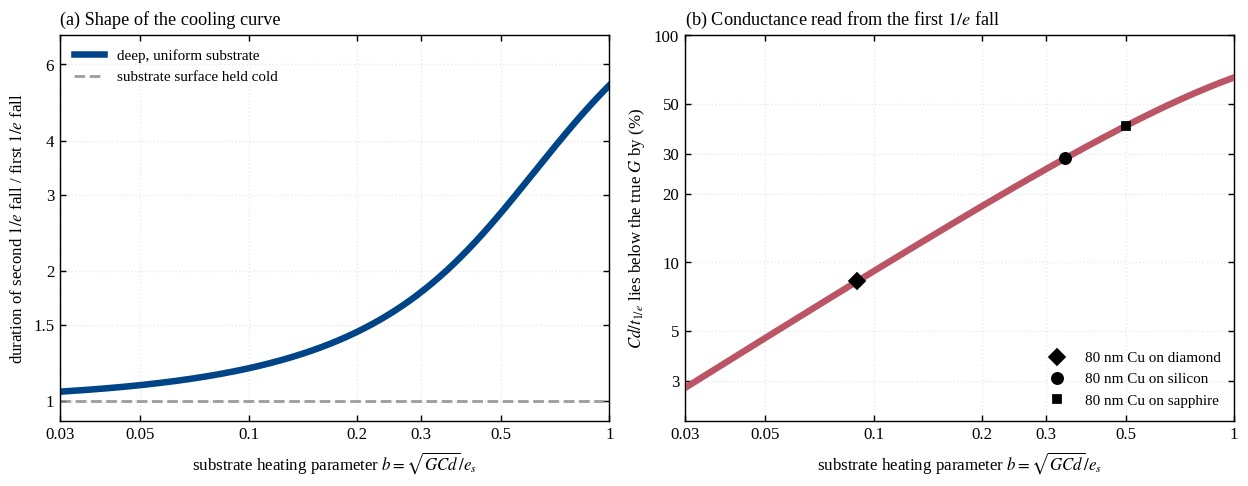

One cooling trace can give you the substrate's thermal effusivity $e_s$, which neither axis shows. The curves are calculated for an isothermal film (heat capacity per area $Cd$) losing heat through an interface of conductance $G$ into a deep, uniform substrate.

Take a computed trace for 80 nm of copper, $Cd=0.276$ J/(m² K). The temperature rise falls to $1/e$ in 4.00 ns, and by the next factor $e$ in a further 8.33 ns.

1. **Shape to $b$.** The ratio of durations is 2.08. Find that height on the blue curve in (a) and drop to the axis.
2. **$b$ to $G$.** Carry your $b$ to (b) and read the shortfall as a fraction $f$. Since $Cd/t_{1/e}=69$ MW/(m² K), the true conductance is $G=69/(1-f)$ MW/(m² K).
3. **$G$ to $e_s$.** Invert the axis label: $e_s=\sqrt{GCd}/b$, with $G$ in W/(m² K).

You should land near $1.4\times10^4$ J/(m² K s$^{1/2}$).

Now judge the precision from the slope in (a). Suppose timing noise only places the ratio between 1.05 and 1.15. Trace both heights to the blue curve: $b$, and so $e_s$, is uncertain by nearly a factor of three. Over the same span in (b), the inferred $G$ shifts by only about 5%. A nearly exponential trace pins down the interface and leaves the substrate vague.